# Dispersion capture limit for barrierless fluorine reactions

Two neutral partners that attract each other through the potential $-C_6/r^6$ are captured with the thermal rate constant

$$
k_{\rm cap}(T)=2^{11/6}\,\pi^{1/2}\,\Gamma\!\left(\tfrac23\right)\mu^{-1/2}\,C_6^{1/3}\,(k_{\rm B}T)^{1/6}.
$$

This page derives the formula from classical mechanics, adds the electronic factor, and shows under which conditions the result is an upper limit for a reaction rate constant.

## Premises and conventions

1. **Classical motion.** The fluorine atom and its partner, of masses $m_1$ and $m_2$, are treated as two structureless particles with reduced mass $\mu=m_1m_2/(m_1+m_2)$. Their centres of mass are a distance $r$ apart.
2. **Central attraction.** The potential energy is $V(r)=-C_6/r^6$ with $C_6>0$, and its zero is at infinite separation. It does not depend on orientation.
3. **Capture.** A trajectory is captured if it comes in from infinity and moves inward without a turning point down to arbitrarily small $r$.
4. **Thermal gas.** Both partners have Maxwell velocity distributions at the same temperature $T$, and these distributions stay undisturbed by the reaction.
5. **Rate constant.** For F and a partner M, $k$ is defined by $d[{\rm F}]/dt=-k[{\rm F}][{\rm M}]$, with concentrations counted in particles per volume.

The collision energy is $E=\tfrac12\mu v^2>0$, where $v$ is the relative speed at infinite separation. The impact parameter $b$ is the distance at which the partners would pass if there were no force.

## Step 1: the radial equation

The force is central, so the angular momentum keeps its initial value $L=\mu v b$. The rotational part of the kinetic energy is therefore

$$
\frac{L^2}{2\mu r^2}=\frac{\mu^2v^2b^2}{2\mu r^2}=\frac{E\,b^2}{r^2}.
$$

Energy conservation then fixes the radial kinetic energy:

$$
\tfrac12\mu\dot r^2=E-\frac{E\,b^2}{r^2}+\frac{C_6}{r^6}.
$$

Taking out the factor $E/r^2$ separates the impact parameter from everything else:

$$
\tfrac12\mu\dot r^2=\frac{E}{r^2}\left[g(r)-b^2\right],\qquad
g(r)=r^2+\frac{C_6}{E\,r^4}.
$$

The radial kinetic energy cannot be negative. An incoming trajectory can thus reach a given $r$ only if $g\ge b^2$ there and at every larger separation.

## Step 2: which impact parameters are captured

The derivative of $g$ is

$$
g'(r)=2r-\frac{4C_6}{E\,r^5}=2r\left(1-\frac{2C_6}{E\,r^6}\right).
$$

It is negative for $r<r_*$ and positive for $r>r_*$, where

$$
r_*(E)=\left(\frac{2C_6}{E}\right)^{1/6}.
$$

So $g$ has its minimum at $r_*$. Since $C_6/E=r_*^6/2$, the value there is

$$
g(r_*)=r_*^2+\frac{r_*^6}{2r_*^4}=\tfrac32\,r_*^2 .
$$

Call this value $b_{\rm cap}^2$. Two cases follow.

- **$b<b_{\rm cap}$:** the bracket $g(r)-b^2$ is positive at every $r$. The radial velocity never vanishes, and the trajectory is captured.
- **$b>b_{\rm cap}$:** the equation $g(r)=b^2$ has a root $r_t>r_*$, because $g$ rises from $b_{\rm cap}^2$ to infinity on that side. Just inside $r_t$ the bracket is negative, so the trajectory turns back at $r_t$ and is not captured.

The borderline case $b=b_{\rm cap}$ covers no area and does not affect the cross section.

**The same condition from the centrifugal barrier.** The effective potential $V_{\rm eff}(r)=Eb^2/r^2-C_6/r^6$ is stationary where

$$
-\frac{2Eb^2}{r^3}+\frac{6C_6}{r^7}=0,\qquad\text{so}\qquad r_b^4=\frac{3C_6}{E\,b^2}.
$$

Inserting $C_6/r_b^4=Eb^2/3$ gives the barrier height

$$
V_{\rm eff}(r_b)=\frac{1}{r_b^2}\left(Eb^2-\frac{Eb^2}{3}\right)=\frac{2Eb^2}{3r_b^2}
=\frac{2\,(Eb^2)^{3/2}}{3\,(3C_6)^{1/2}} .
$$

The height grows with $b$. It equals $E$ when $b^2=\tfrac32 r_b^2$. With this value of $b^2$, the equation for $r_b$ becomes $r_b^6=2C_6/E$, so $r_b=r_*$ and $b=b_{\rm cap}$, as before.

## Step 3: the capture cross section

All impact parameters below $b_{\rm cap}$ lead to capture, so the cross section is the area of a disc:

$$
\sigma_{\rm cap}(E)=\pi b_{\rm cap}^2=\frac{3\pi}{2}\left(\frac{2C_6}{E}\right)^{1/3}.
$$

It falls as $E^{-1/3}$. The product $v\,\sigma_{\rm cap}$ grows as $E^{1/2-1/3}=E^{1/6}$, which is the origin of the exponent in the final temperature dependence.

## Step 4: the thermal average

The kinetic energy of the pair splits into a centre-of-mass part and a relative part,

$$
\tfrac12m_1v_1^2+\tfrac12m_2v_2^2=\tfrac12(m_1+m_2)V_{\rm cm}^2+\tfrac12\mu v^2,
$$

and the change from the two particle velocities to the centre-of-mass and relative velocities has a Jacobian of magnitude 1. The product of the two Maxwell distributions therefore factorises. Integrating over the centre-of-mass velocity leaves the distribution of relative speeds

$$
f(v)=4\pi\left(\frac{\mu}{2\pi k_{\rm B}T}\right)^{3/2}v^2\,e^{-\mu v^2/(2k_{\rm B}T)} .
$$

At relative speed $v$, one particle sweeps out the capture volume $v\,\sigma_{\rm cap}$ per unit time. The rate constant is the mean of this quantity:

$$
k_{\rm cap}=\int_0^\infty v\,\sigma_{\rm cap}\,f(v)\,dv .
$$

Now change the variable to $E=\tfrac12\mu v^2$. Then $dE=\mu v\,dv$, and

$$
v^3\,dv=\frac{v^2}{\mu}\,dE=\frac{2E}{\mu^2}\,dE .
$$

The constants combine to

$$
4\pi\left(\frac{\mu}{2\pi k_{\rm B}T}\right)^{3/2}\frac{2}{\mu^2}
=\left(\frac{8}{\pi\mu}\right)^{1/2}(k_{\rm B}T)^{-3/2}.
$$

With $x=E/(k_{\rm B}T)$, the factor $E\,dE$ supplies $(k_{\rm B}T)^2$, so

$$
k_{\rm cap}=\left(\frac{8k_{\rm B}T}{\pi\mu}\right)^{1/2}\int_0^\infty \sigma_{\rm cap}(xk_{\rm B}T)\,x\,e^{-x}\,dx .
$$

The prefactor is the mean relative speed $\bar v$, as setting the cross section constant shows: the integral of $x\,e^{-x}$ is 1.

## Step 5: the integral and the closed form

Inserting the cross section of Step 3 gives

$$
k_{\rm cap}=\left(\frac{8k_{\rm B}T}{\pi\mu}\right)^{1/2}\frac{3\pi}{2}\left(\frac{2C_6}{k_{\rm B}T}\right)^{1/3}\int_0^\infty x^{2/3}e^{-x}\,dx .
$$

The integral is $\Gamma(5/3)$ by the definition of the gamma function. The recurrence $\Gamma(z+1)=z\,\Gamma(z)$ turns it into $\tfrac23\Gamma(\tfrac23)$. The factors then collect as follows.

- **Numbers:** the fractions $\tfrac32$ and $\tfrac23$ cancel, and $8^{1/2}\cdot2^{1/3}=2^{3/2+1/3}=2^{11/6}$.
- **Powers of $\pi$:** $\pi^{-1/2}\cdot\pi=\pi^{1/2}$.
- **Powers of $k_{\rm B}T$:** $\tfrac12-\tfrac13=\tfrac16$.

The result is

$$
\boxed{\,k_{\rm cap}(T)=2^{11/6}\,\pi^{1/2}\,\Gamma\!\left(\tfrac23\right)\mu^{-1/2}\,C_6^{1/3}\,(k_{\rm B}T)^{1/6}\,}
$$

The units agree: $C_6^{1/3}$ carries energy to the power $\tfrac13$ times length squared, and $(k_{\rm B}T)^{1/6}$ raises the energy power to $\tfrac12$. Energy$^{1/2}$ divided by mass$^{1/2}$ is a speed, so the whole expression is a volume per time.

## Step 6: the electronic factor

An open-shell atom and its partner can approach on more than one electronic potential surface. Add the following premise: each encounter stays on one surface, and a fraction $f_{\rm el}(T)$ of the encounters starts on surfaces that allow reaction. This fraction is the same for all $E$ and $b$, and the other encounters do not react.

If every reactive surface has the potential $-C_6/r^6$ and the trajectories that react on it are exactly the captured ones, the thermal average acquires the constant factor $f_{\rm el}$:

$$
k(T)=f_{\rm el}(T)\,k_{\rm cap}(T),\qquad 0\le f_{\rm el}\le1 .
$$

A temperature dependence of $f_{\rm el}$ multiplies the $T^{1/6}$ law, so the rate constant $k$ itself follows $T^{1/6}$ when $f_{\rm el}$ is constant.

## Step 7: when the result is a ceiling

A reaction takes place at a finite separation, and a fast trajectory may reach that separation without being captured in the sense of premise 3. An upper limit has to count these trajectories too.

Let reaction require that the partners reach a separation $r_c$. Let the central potential $U(r)$ on each reactive surface vanish at infinity and satisfy

$$
U(r)\ge-\frac{C_6}{r^6}\qquad\text{for all } r\ge r_c .
$$

Reaching $r_c$ requires a non-negative radial kinetic energy at every $r\ge r_c$. This means

$$
b^2\le r^2\left(1-\frac{U(r)}{E}\right)\le r^2+\frac{C_6}{E\,r^4}=g(r)\qquad\text{for all } r\ge r_c .
$$

The reaction cross section on such a surface is thus at most $\sigma_c(E)=\pi\min_{r\ge r_c}g(r)$. Define the energy $E_c=2C_6/r_c^6$, at which $r_*=r_c$. From the sign of $g'$ in Step 2:

- For $E\le E_c$, the minimum at $r_*$ lies in the allowed range, and $\sigma_c=\sigma_{\rm cap}$.
- For $E>E_c$, $g$ increases throughout the range, its smallest value is $g(r_c)$, and
$$
\sigma_c(E)=\pi r_c^2\left(1+\frac{E_c}{2E}\right).
$$

In the second case, write $u=(E_c/E)^{1/3}<1$. The capture cross section is then $\tfrac32\pi r_c^2u$, and the difference is

$$
\sigma_c-\sigma_{\rm cap}=\pi r_c^2\left(1+\frac{u^3}{2}-\frac{3u}{2}\right)=\frac{\pi r_c^2}{2}(1-u)^2(u+2)>0 .
$$

A finite reaction radius therefore raises the limit above $k_{\rm cap}$. To find by how much, average $\sigma_c$ as in Step 4, with $x_c=E_c/(k_{\rm B}T)$. The low-energy part is

$$
\int_0^{x_c}\frac{3\pi}{2}r_c^2\left(\frac{x_c}{x}\right)^{1/3}x\,e^{-x}dx=\frac{3\pi}{2}r_c^2\,x_c^{1/3}\,\gamma\!\left(\tfrac53,x_c\right),
$$

where $\gamma(s,x_c)=\int_0^{x_c}x^{s-1}e^{-x}dx$ is the lower incomplete gamma function. The high-energy part is

$$
\int_{x_c}^\infty\pi r_c^2\left(x+\frac{x_c}{2}\right)e^{-x}dx=\pi r_c^2\,e^{-x_c}\left(1+\frac{3x_c}{2}\right).
$$

The corresponding full integral for $k_{\rm cap}$ is $\tfrac{3\pi}{2}r_c^2x_c^{1/3}\Gamma(\tfrac53)$. Dividing the sum of the two parts by it gives

$$
k(T)\le f_{\rm el}\,\rho\,k_{\rm cap}(T),\qquad
\rho=\frac{\gamma\!\left(\tfrac53,x_c\right)+\tfrac23x_c^{-1/3}e^{-x_c}\left(1+\tfrac32x_c\right)}{\Gamma\!\left(\tfrac53\right)} .
$$

When $r_c\to0$ at fixed $T$, $x_c$ grows without bound, the exponential term vanishes and $\gamma(\tfrac53,x_c)\to\Gamma(\tfrac53)$. Then $\rho\to1$, and $f_{\rm el}k_{\rm cap}$ itself is the ceiling. For a finite $r_c$, the ceiling is $f_{\rm el}\,\rho\,k_{\rm cap}$ with $\rho>1$.

## Illustration: F + C₂H₆ at 250 K

The hydrogen abstraction ${\rm F}+{\rm C_2H_6}\to{\rm HF}+{\rm C_2H_5}$ is modelled as barrierless, with a central potential that meets the condition of Step 7. The dispersion coefficient and the reaction radius are assumed parameters, so the resulting rate constant belongs to this model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 250 K | given |
| Atomic masses of F, C, H | 18.998, 12.011, 1.008 amu | given |
| Dispersion coefficient $C_6$ | 60 $E_{\rm h}a_0^6$ | assumed |
| Reaction radius $r_c$ | 3 Å | assumed |
| Partial pressure of C₂H₆ | 1 Pa | given |

Here $E_{\rm h}$ is the hartree and $a_0$ the Bohr radius. The calculation runs in the order of the derivation.

1. The mass of C₂H₆ is 30.070 amu, and the reduced mass is 11.64 amu.
2. The mean relative speed is 674 m/s.
3. At the collision energy $E=k_{\rm B}T$, the critical separation $r_*$ is 3.86 Å, which is larger than $r_c$.
4. The boxed formula gives $k_{\rm cap}$ = 4.28 × 10⁻¹⁰ cm³/s.
5. The finite reaction radius gives $x_c$ = 4.57 and raises the limit by 0.027 percent. The ceiling, before the electronic factor, is $\rho\,k_{\rm cap}$ = 4.28 × 10⁻¹⁰ cm³/s.

Since $k_{\rm cap}\propto C_6^{1/3}$, doubling the assumed $C_6$ multiplies $k_{\rm cap}$ by 1.26.

The plot below shows $k_{\rm cap}$ and the ceiling $\rho\,k_{\rm cap}$ against temperature for F + C₂H₆, with $C_6$ held at 60 $E_{\rm h}a_0^6$ and the ceiling drawn for two reaction radii. The ceiling for $r_c$ = 3 Å stays close to $k_{\rm cap}$ at low temperature and rises above it as the gas gets hotter. For the larger radius the gap is wider and opens at a lower temperature.

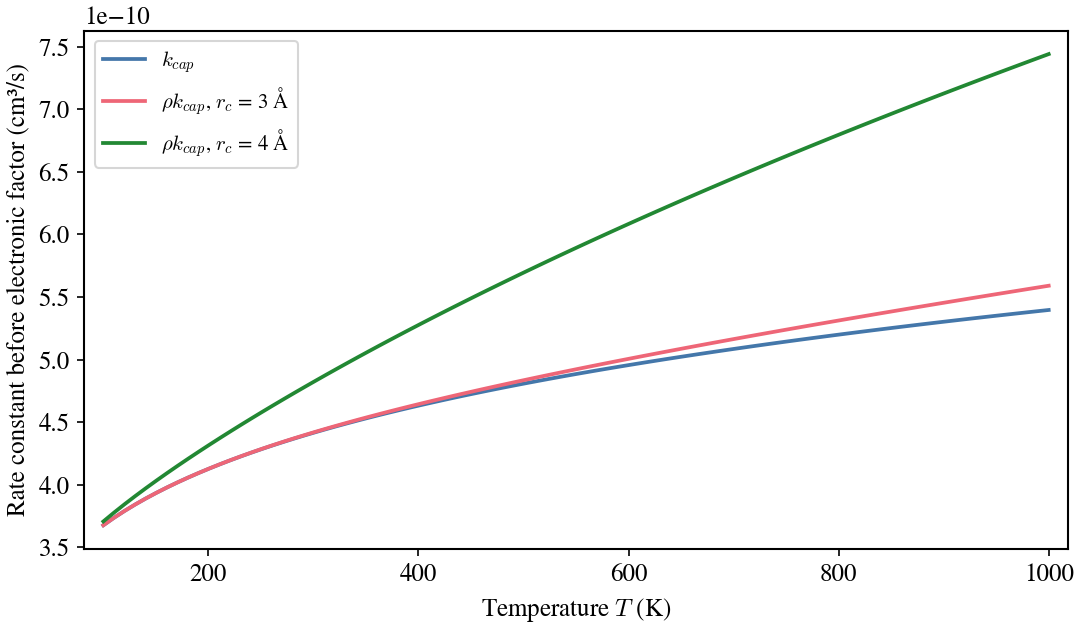

The ceiling on $k$ sets a floor on the lifetime of atomic fluorine. Take C₂H₆ as an ideal gas in such excess that its number density $n=p/(k_{\rm B}T)$ stays constant, and let this reaction be the single loss of F. Then $[{\rm F}]$ decays exponentially with the mean lifetime $\tau=1/(kn)$. With $f_{\rm el}\le1$,

$$
\tau\ge\frac{1}{\rho\,k_{\rm cap}\,n}.
$$

The number density is 2.90 × 10¹⁴ cm⁻³, and the model lifetime is at least 8.06 × 10⁻⁶ s.